An unpolarised, uniform electron gas repels through $\mathrm{erfc}(\mu r)/r$. Its exchange energy, computed from positive-energy Dirac plane waves without the current-current interaction, is divided by the nonrelativistic value at the same density. That density can be recovered from the green curve.

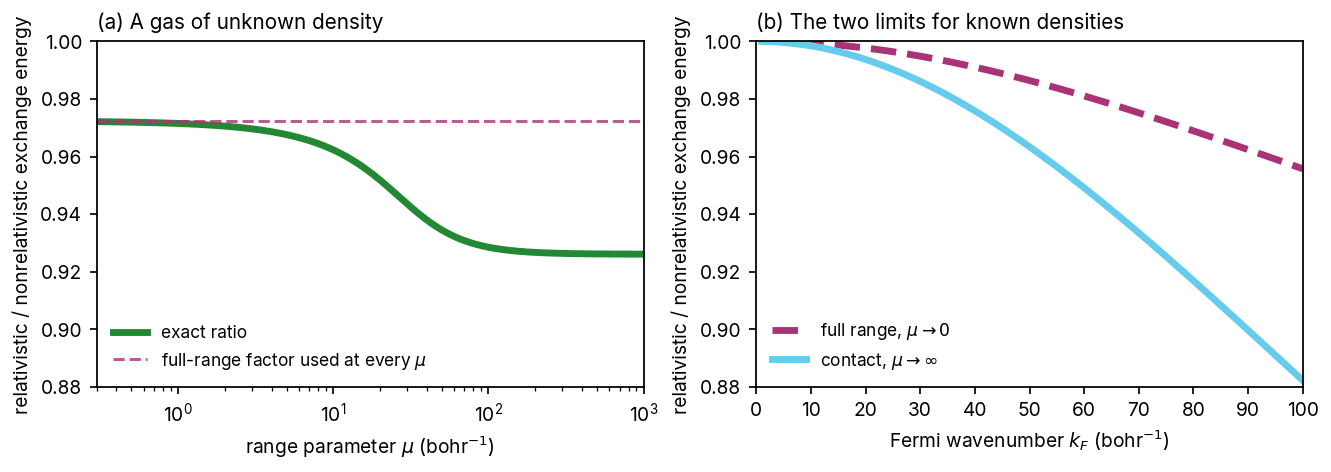

Carry the height of the right-hand plateau in (a) across to the solid curve in (b) and read off $k_F$ below the intersection. The density follows as $n=k_F^3/3\pi^2$. The left-hand plateau, carried to the dashed curve, must lead to the same $k_F$.

The two readings are not equally sharp. Between $k_F=70$ and $80$ bohr$^{-1}$ the solid curve falls by about 0.016, the dashed one by about 0.006. An error of 0.001 in a plateau height therefore shifts $k_F$ by roughly 0.6 bohr$^{-1}$ on the solid curve, but by 1.7 on the dashed one.

The contact limit is the better gauge because it weights all pairs of momenta in the Fermi sphere equally, whereas the full Coulomb interaction favours close pairs. The overlap of two Dirac spinors, which carries the relativistic reduction, weakens as their momenta separate. Distant pairs thus register most strongly how large the sphere is.